\section{Model and tracer law}

We represent a trough one atom wide, here one holding Au adatoms on Au(110)-$(1\times2)$, by a row of equivalent sites of spacing $a$, under four premises.
\begin{enumerate}
\item Each atom attempts hops to the left at rate $\Gamma$ and to the right at rate $\Gamma$, at independent Poisson times.
\item An attempt onto an occupied site is rejected. There is no other interaction.
\item No atom enters or leaves the trough: there is no deposition, desorption or exchange with the walls.
\item The trough is infinite and in equilibrium, each site being occupied independently with probability $\theta$, where $0<\theta<1$. Section~\ref{sec:finite} replaces this premise by a closed trough.
\end{enumerate}
One atom, the tracer, is marked at site $0$ at time $t=0$, and $x$ is its displacement along the trough. Angle brackets average over the hops and over the initial occupations. An isolated atom has $\langle x^2\rangle=2Dt$, which fixes the convention $D=\Gamma a^2$. We shall derive the long-time law
\begin{equation}
\langle x^2\rangle\simeq 2a\,\frac{1-\theta}{\theta}\sqrt{\frac{Dt}{\pi}}
\label{eq:law}
\end{equation}
and then find its limits in time, occupation, trough length and temperature.

\section{Dimensional analysis}

The mean square displacement depends on $a$, $D$, $t$ and $\theta$. These contain two dimensions, length and time, so Buckingham's theorem gives
\begin{equation}
\langle x^2\rangle=a^2f(\tau,\theta),\qquad \tau=\frac{Dt}{a^2}=\Gamma t .
\label{eq:dim}
\end{equation}
Here $f=\langle X^2\rangle$, with $X=x/a$ the displacement in sites. Dimensions leave the function $f$ open, and its exponent in $\tau$ has to come from the dynamics.

Three lengths organise the results: the free diffusion length $\sigma$, the mean spacing $1/\rho$ of the atoms, and the mean empty length $\ell$ between neighbours,
\begin{equation}
\sigma=\sqrt{2Dt},\qquad \frac1\rho=\frac a\theta,\qquad \ell=a\,\frac{1-\theta}{\theta}.
\end{equation}
In these terms Eq.~\eqref{eq:law} reads $\langle x^2\rangle\simeq\sqrt{2/\pi}\,\ell\sigma$. Apart from a numerical factor, the root-mean-square (rms) displacement is the geometric mean of the empty length and the free diffusion length.

If $a\to0$ at fixed $\rho$ and $D$, the two groups $\tau$ and $\theta$ merge into one, $\lambda=\rho\sigma=\theta\sqrt{2\tau}$. A finite trough length $L$ adds the group $y=Dt/L^2$.

\section{Long times}

\subsection{Atoms crossing one bond}

Let the two sites of every bond exchange their contents at rate $\Gamma$. If one site is filled and the other empty, the exchange is an allowed hop; otherwise it leaves the occupations unchanged. The occupation pattern therefore evolves as the premises require. Attach a token to the initial content of each site and let it move with the exchanges. Tokens, unlike atoms, pass one another, and each performs a free random walk. Its probability of a displacement by $j$ sites is
\begin{equation}
p_j=e^{-2\tau}I_j(2\tau),
\end{equation}
where $I_j$ is the modified Bessel function. It follows that a profile of mean occupation spreads with the isolated-atom diffusivity $D$ at any $\theta$.

The recurrence $jI_j(2\tau)=\tau[I_{j-1}(2\tau)-I_{j+1}(2\tau)]$ makes the sum for the mean absolute displacement of a token telescope:
\begin{equation}
g(\tau)=\sum_j|j|\,p_j=2\tau e^{-2\tau}\left[I_0(2\tau)+I_1(2\tau)\right].
\label{eq:g}
\end{equation}
The power series and the asymptotic series of the Bessel functions give
\begin{equation}
g\simeq 2\tau(1-\tau)\quad(\tau\ll1),\qquad
g\simeq2\sqrt{\frac\tau\pi}\left(1-\frac1{16\tau}\right)\quad(\tau\gg1).
\label{eq:glim}
\end{equation}

Now consider the bond between sites $0$ and $1$. Let $Q$ be the net number of atoms that have crossed it to the right, and $K$ the number of tokens that started on its left and are now on its right. Every site holds one token, so $K$ tokens have also gone the other way. A displacement $j>0$ carries a token across the bond from $j$ different starting sites, whence $\langle K\rangle=\sum_{j>0}jp_j=g/2$.

Each token carries an atom with probability $\theta$, independently of the other tokens and of the exchanges. At given $K$, the count $Q$ is thus a sum of $K$ independent occupations minus $K$ others, with mean zero and variance $2\theta(1-\theta)K$. Averaging over $K$ gives, for any $\tau$,
\begin{equation}
v\equiv\langle Q^2\rangle=\theta(1-\theta)\,g(\tau).
\label{eq:v}
\end{equation}

\subsection{From the count to the tracer}

Placing the tracer at site $0$ changes the content of at most one token, and so changes $Q$ by at most one. Because the atoms keep their order, the tracer is the $Q$th atom to the right of the bond if $Q>0$, and the $(1-Q)$th atom to its left otherwise.

Successive atoms in equilibrium have independent spacings with a mean of $1/\theta$ sites. The $k$th atom from the bond therefore lies $k/\theta$ sites away, with a fluctuation of order $\sqrt k$. For $v\gg1$ the typical $|Q|$ is large, and the law of large numbers gives $X\simeq Q/\theta$. Hence
\begin{equation}
f\simeq\frac{v}{\theta^2}\simeq2\,\frac{1-\theta}{\theta}\sqrt{\frac\tau\pi},\qquad v\gg1,
\label{eq:long}
\end{equation}
which is Eq.~\eqref{eq:law}. The rms displacement grows as $t^{1/4}$, so doubling it takes sixteen times as long.

\section{Short times and the first crossover}

Let $\eta_+$ and $\eta_-$ be the occupations, $0$ or $1$, of the sites to the right and left of the tracer. In units of $\Gamma$, the tracer hops right at rate $1-\eta_+$ and left at rate $1-\eta_-$. These hops change $X^2$ by $1+2X$ and $1-2X$.

Seen from the tracer, each move and its reverse have equal rates and connect patterns of equal equilibrium weight. The occupations around the tracer are therefore stationary, with $\langle\eta_\pm\rangle=\theta$, and
\begin{equation}
\frac{df}{d\tau}=2(1-\theta)-2\left\langle X(\eta_+-\eta_-)\right\rangle .
\end{equation}
To first order in $\tau$, the tracer has made one hop to the right with probability $(1-\theta)\tau$. The site behind it is then empty, while the site ahead is filled with probability $\theta$. A hop to the left contributes equally, so the last average is $2\theta(1-\theta)\tau$. Integration gives
\begin{equation}
f=2(1-\theta)\,\tau\left[1-\theta\tau+O(\tau^2)\right].
\label{eq:short}
\end{equation}
The factor $1-\theta$ is the fraction of accepted attempts. The correction $-\theta\tau$ is the bias toward the vacancy that the tracer has just left behind.

We define a crossover as the intersection of two leading asymptotes. Equating $2(1-\theta)\tau$ to Eq.~\eqref{eq:long} gives
\begin{equation}
\tau_\times=\frac1{\pi\theta^2},\qquad t_\times=\frac{a^2}{\pi\theta^2D}=\frac1{\pi\rho^2D}.
\label{eq:tx}
\end{equation}
At this time $\sigma=\sqrt{2/\pi}/\rho$: a free atom would have diffused about one mean spacing. At long times the mean square displacement lies below the extrapolated short-time line by the factor $\sqrt{t_\times/t}$.

\section{Small and large occupation}

The occupation enters Eq.~\eqref{eq:law} through $\ell$. For small $\theta$, $\ell=(a/\theta)(1-\theta)$ is the mean spacing with a relative correction $-\theta$. For a small vacancy fraction $c=1-\theta$, it is $\ell=ac(1+c+\dots)$. The two regimes meet at $\theta=1/2$, where $\ell=a$. In each limit the whole crossover in time can be calculated.

\subsection{The nearly full trough}

Take $c\to0$ at fixed $\tau$. To first order in $c$ the vacancies contribute one at a time, and a single vacancy performs a free walk. A vacancy that starts at site $j\ge1$ has shifted the tracer by one site to the right if it is now at a site $\le0$, and has left it unshifted otherwise. Summing this probability over $j$ gives $g/2$. Vacancies from the left contribute the same, so
\begin{equation}
f=c\,g(\tau)+O(c^2).
\label{eq:dense}
\end{equation}
With $\tau_\times=1/\pi$, the limits \eqref{eq:glim} become
\begin{equation}
f\simeq
\begin{cases}
2c\tau\left(1-\dfrac{t}{\pi t_\times}\right), & t\ll t_\times,\\[2ex]
2c\sqrt{\dfrac\tau\pi}\left(1-\dfrac{\pi t_\times}{16\,t}\right), & t\gg t_\times .
\end{cases}
\label{eq:denselim}
\end{equation}
These agree with Eqs.~\eqref{eq:short} and \eqref{eq:long} to first order in $c$. At $t=t_\times$, Eq.~\eqref{eq:dense} is $0.761$ times the common value of the two asymptotes.

The scaled mean square displacement $\langle x^2\rangle/(ca^2)$, which equals $g(\tau)$ for $c\to0$, is plotted against $\tau$ on logarithmic axes, together with its leading asymptotes $2\tau$ and $2\sqrt{\tau/\pi}$. Its slope falls smoothly from $1$, that of ordinary diffusion, to $1/2$, that of the single-file law. The curve stays below both asymptotes and departs most from the lower of them where they cross, at $\tau_\times=1/\pi$.

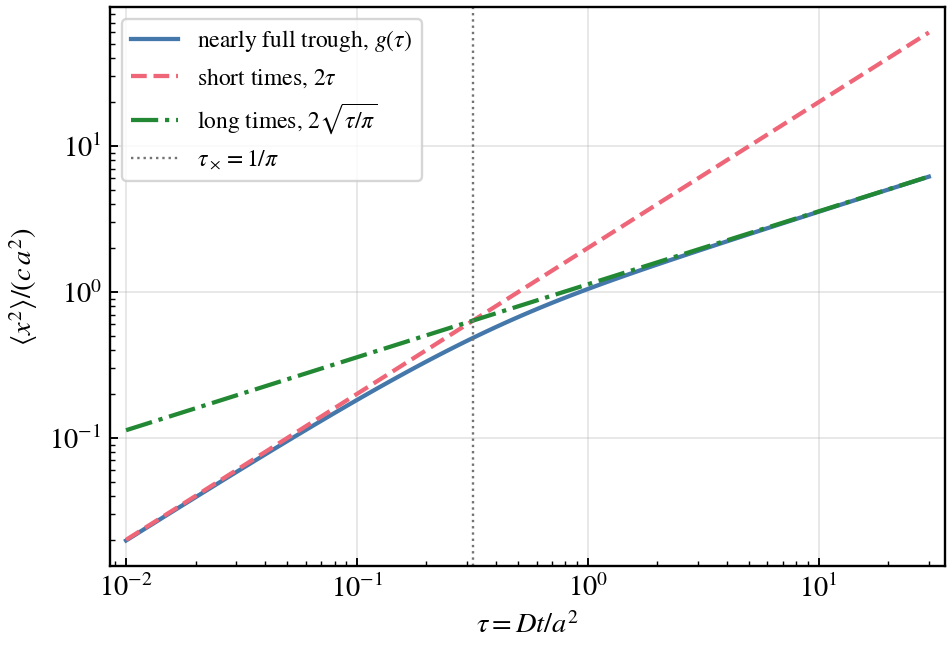

The square-root law thus sets in at $\tau$ of order one, whereas $f$ reaches one at $\tau\simeq\pi/(4c^2)$. 

\subsection{The dilute trough}

Take $\theta\to0$ and $\tau\to\infty$ at fixed $\lambda$. The atoms become Brownian points, initially a Poisson distribution of density $\rho$. Points that cannot pass have the same set of positions as independent walkers, with the labels swapped at each encounter. The tracer is found by counting walkers. Define
\begin{equation}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
S(z)=\int_z^\infty\varphi(z')\,dz',\qquad
\psi(z)=\int_z^\infty S(z')\,dz'=\varphi-zS .
\end{equation}
The number of walkers that start left of the origin and end right of the point $\sigma z$ is a Poisson variable with mean $\lambda\psi$. The number that start right of the origin and end left of that point is an independent Poisson variable with mean $\lambda(\psi+z)$. The first minus the second, $M$, has the Skellam distribution
\begin{equation}
P_m=e^{-\lambda(2\psi+z)}\left(\frac{\psi}{\psi+z}\right)^{m/2}
I_m\!\left(2\lambda\sqrt{\psi(\psi+z)}\right).
\end{equation}
The tracer is right of $\sigma z$ if $M\ge1$, or if $M=0$ and the walker from the origin is right of that point. Calling this probability $W(z)$ and using the symmetry of $x$, we have
\begin{equation}
W=\sum_{m\ge1}P_m+S\,P_0,\qquad
\langle x^2\rangle=4\sigma^2\int_0^\infty zW\,dz .
\label{eq:dilute}
\end{equation}

\emph{Small $\lambda$.} To first order, $W=S+\lambda[\psi-S(2\psi+z)]$. Integration by parts over $z>0$ shows that the integrals of $z\psi$, $z^2S$ and $2zS\psi$ are $1$, $2$ and $\sqrt2-1$ times $1/(3\sqrt{2\pi})$. Therefore
\begin{equation}
\langle x^2\rangle\simeq2Dt\left(1-\frac{4\lambda}{3\sqrt\pi}\right)
=2Dt\left(1-\frac{4\sqrt2}{3\pi}\sqrt{\frac t{t_\times}}\right).
\label{eq:dilshort}
\end{equation}
This form applies for $1\ll\tau\ll\tau_\times$, and Eq.~\eqref{eq:short} for $\tau\ll1$. Both corrections are of order $\theta$ at $\tau=1$.

\emph{Large $\lambda$.} In the dilute limit Eq.~\eqref{eq:v} becomes $v=\lambda\sqrt{2/\pi}$. Put $z=u\sqrt v/\lambda$, with $u$ of order one. The odd cumulants of $M$ all equal $-\lambda z=-u\sqrt v$, and the even ones all equal $\lambda(2\psi+z)=v+u^2/\pi+O(1/v)$. The Edgeworth expansion of $P_m$, summed with the Euler--Maclaurin formula, gives to first order in $1/v$
\begin{equation}
W\simeq S(u)+\frac{\varphi(u)}{v}\left[\frac{u^3}{2\pi}-\frac{u(u^2-1)}6+\frac{u^3-3u}{24}+\frac u{12}-\frac u\pi\right].
\end{equation}
The five terms come, in order, from the growth of the variance with $u$, the third cumulant, the fourth cumulant, the discreteness of $M$ with half weight at $m=0$, and the departure of $S(z)$ from $1/2$. Over $u>0$ the integrals of $u^2\varphi$ and $u^4\varphi$ are $1/2$ and $3/2$, so Eq.~\eqref{eq:dilute} yields
\begin{equation}
\langle x^2\rangle\simeq\frac1{\rho^2}\left(v-\frac12+\frac1\pi\right)
=\frac2\rho\sqrt{\frac{Dt}\pi}\left[1-\frac{\pi-2}{4}\sqrt{\frac{t_\times}t}\right].
\label{eq:dillong}
\end{equation}
The leading term reproduces Eq.~\eqref{eq:law} for $\theta\to0$ by a second route. The correction is a constant negative offset in $\langle x^2\rangle$. At $t=t_\times$, numerical integration of Eq.~\eqref{eq:dilute} gives $0.592$ times the common value of the asymptotes.

The two limits approach the law at different rates. The relative correction falls to $0.01$ at $t/t_\times=19.6$ according to Eq.~\eqref{eq:denselim}, but at $t/t_\times=815$ according to Eq.~\eqref{eq:dillong}.

\section{Finite trough length}
\label{sec:finite}

Close the trough with reflecting ends, leaving $N$ sites and a length $L=Na$. It holds $n=\theta N$ atoms, with all arrangements equally probable. Let $n$ be odd and let the tracer be the middle atom.

\subsection{The plateau}

The $k$th atom occupies site $j$ with probability $\binom{j-1}{k-1}\binom{N-j}{n-k}/\binom Nn$. Vandermonde's identity gives the moments
\begin{equation}
\langle j\rangle=\frac{k(N+1)}{n+1},\qquad
\langle j(j+1)\rangle=\frac{k(k+1)(N+1)(N+2)}{(n+1)(n+2)} .
\end{equation}
As $t\to\infty$ the initial and final positions become independent, so the mean square displacement tends to twice the variance of the position. For $k=(n+1)/2$ this is
\begin{equation}
\langle x^2\rangle_\infty=a^2\,\frac{(N-n)(N+1)}{2(n+2)}
\simeq\frac{\ell L}2\left(1-\frac{2-\theta}{n}\right),
\label{eq:plateau}
\end{equation}
where the last form is the expansion for large $n$ at fixed $\theta$.

\subsection{Approach to the plateau}

Take $N\to\infty$ at fixed $\theta$ and $y$, and count tokens at the central bond. Fixing $n$ gives distinct sites the covariance $-\theta(1-\theta)/(N-1)$. This multiplies the variance of $Q$ by $N/(N-1)$, which tends to one, so $\langle x^2\rangle\simeq2a\ell\langle K\rangle$ as before.

The density of tokens from the left half starts as a step and obeys the diffusion equation with reflecting ends. Its cosine modes have amplitudes $2\sin(j\pi/2)/(j\pi)$ and decay as $e^{-\pi^2j^2y}$. Integrating this density over the right half gives $\langle K\rangle$, and hence
\begin{equation}
\langle x^2\rangle\simeq\ell L\,F(y),\qquad
F(y)=\frac12-\frac4{\pi^2}\sum_{j=1,3,\dots}\frac{e^{-\pi^2j^2y}}{j^2}.
\label{eq:F}
\end{equation}
For large $y$ the first mode gives the leading correction. For small $y$, Poisson summation turns the derivative into
\begin{equation}
F'(y)=\frac1{\sqrt{\pi y}}\left(1-2e^{-1/(4y)}+\dots\right),
\end{equation}
which we integrate from $F(0)=0$. The two limits are
\begin{equation}
F\simeq
\begin{cases}
2\sqrt{y/\pi}\,\left(1-4y\,e^{-1/(4y)}\right), & y\ll1,\\[1ex]
\dfrac12-\dfrac4{\pi^2}\,e^{-\pi^2y}, & y\gg1 .
\end{cases}
\label{eq:Flim}
\end{equation}
The first is Eq.~\eqref{eq:law} with an exponentially small end correction. The leading asymptotes meet at $y=\pi/16$, where $F$ is $0.883$ times its plateau value. The second crossover and the width of the single-file window are therefore
\begin{equation}
t_L=\frac{\pi L^2}{16D},\qquad \frac{t_L}{t_\times}=\left(\frac{\pi n}{4}\right)^2 .
\label{eq:tL}
\end{equation}
The time $t_L$ is independent of $\theta$, because the tokens reach the ends by free diffusion. The ratio of the two crossover times is set by the number of atoms in the trough, and a wide window requires $n\gg1$.

\section{Temperature}

Let $\Gamma=\nu\exp(-E/k_BT)$, with constant attempt frequency $\nu$ and barrier $E$. Hold $a$, $\theta$, $N$ and the observation time $t$ fixed. Temperature then acts through $\tau$, and the apparent activation energy of the mean square displacement is
\begin{equation}
E_{\rm app}=-\frac{\partial\ln\langle x^2\rangle}{\partial(1/k_BT)}=E\,\frac{\partial\ln f}{\partial\ln\tau}.
\end{equation}
Differentiating Eqs.~\eqref{eq:short}, \eqref{eq:denselim}, \eqref{eq:dillong} and \eqref{eq:Flim} gives
\begin{equation}
\frac{E_{\rm app}}E\simeq
\begin{cases}
1-\theta\tau, & \tau\ll1,\\
1/2+1/(16\tau), & \text{nearly full, }\tau\gg1,\\
1/2+(\pi-2)/(4\pi v), & \text{dilute, }v\gg1,\\
8y\,e^{-\pi^2y}, & \text{closed trough, }y\gg1 .
\end{cases}
\end{equation}
For $t_\times\ll t\ll t_L$, where $f\propto\sqrt\tau$, an Arrhenius plot of $\langle x^2\rangle$ thus yields half the hop barrier, and a plot of the rms displacement yields a quarter. Setting $t=t_\times$ and $t=t_L$ gives the temperatures that bound the window,
\begin{equation}
T_\times=\frac{E}{k_B\ln(\pi\theta^2\nu t)},\qquad
T_L=\frac{E}{k_B\ln\left[16\nu t/(\pi N^2)\right]},
\label{eq:T}
\end{equation}
provided that both logarithms are positive.

\section{Numbers for a model Au trough}

For Au in a trough of Au(110)-$(1\times2)$ we assume a site spacing $a=0.29$~nm, a barrier $E=0.4$~eV and an attempt frequency $\nu=10^{12}$~s$^{-1}$. The results that follow belong to this model, not to the real surface. The conditions are $T=300$~K, an observation time $t=0.1$~s and a closed trough of $N=1500$ sites, so that $L=435$~nm.

These inputs give $\Gamma=191$~ms$^{-1}$, $D=16.0$~nm$^2$/ms and $\tau=1.91 \times 10^{4}$. The free diffusion length is $\sigma=56.6$~nm. The ends take over at $t_L=2.32$~s; at the observation time $y=0.00847$, and the relative end correction in Eq.~\eqref{eq:Flim} has magnitude $5.2 \times 10^{-15}$.

The table lists three occupations. In it $v$ is the long-time form of Eq.~\eqref{eq:v}, $x_{\rm rms}$ comes from Eq.~\eqref{eq:law}, and $x_\infty$ is the square root of the unexpanded plateau \eqref{eq:plateau}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ & $\ell$ (nm) & $t_\times$ (ms) & $v$ & $x_{\rm rms}$ (nm) & $x_\infty$ (nm)\\
\hline
$0.05$ & $5.51$ & $0.668$ & $7.40$ & $15.8$ & $34.2$\\
$0.25$ & $0.870$ & $0.0267$ & $29.2$ & $6.27$ & $13.7$\\
$0.95$ & $0.0153$ & $0.00185$ & $7.40$ & $0.830$ & $1.82$\\
\hline
\end{tabular}
\end{center}

In all three rows $t_\times<t<t_L$ and $v>1$. For the first row, the dilute-limit correction of Eq.~\eqref{eq:dillong} lowers $\langle x^2\rangle$ by $2.3$ percent. For the middle row, with $n=375$ atoms, the window spans $4.9$ decades in time, and a profile of mean occupation spreads $9.0$ times as far as the tracer moves.

Inverting Eq.~\eqref{eq:law} gives the time needed for an rms displacement $r$,
\begin{equation}
t_r=\frac{\pi r^4}{4\ell^2D},\qquad t_\times\ll t_r\ll t_L .
\end{equation}
For $r=5$~nm at $\theta=0.25$ this is $40.4$~ms, against $r^2/(2D)=0.780$~ms for an isolated atom. At the same occupation and the chosen observation time, Eq.~\eqref{eq:T} places the window between $T_\times=196$~K and $T_L=376$~K.

Finally, let $a$ follow the bulk lattice at fixed $\nu$ and $E$, with the compiled room-temperature linear expansion coefficient of Au, $\alpha=14.2$~ppm/K (Kaye and Laby Online). Equation~\eqref{eq:law} is proportional to $a^2\Gamma^{1/2}$, so
\begin{equation}
\frac{d\ln\langle x^2\rangle}{dT}=\frac{E}{2k_BT^2}+2\alpha .
\end{equation}
At $300$~K the activation term raises $\langle x^2\rangle$ by $2.58$ percent per kelvin, and the expansion term is a fraction $0.0011$ of it.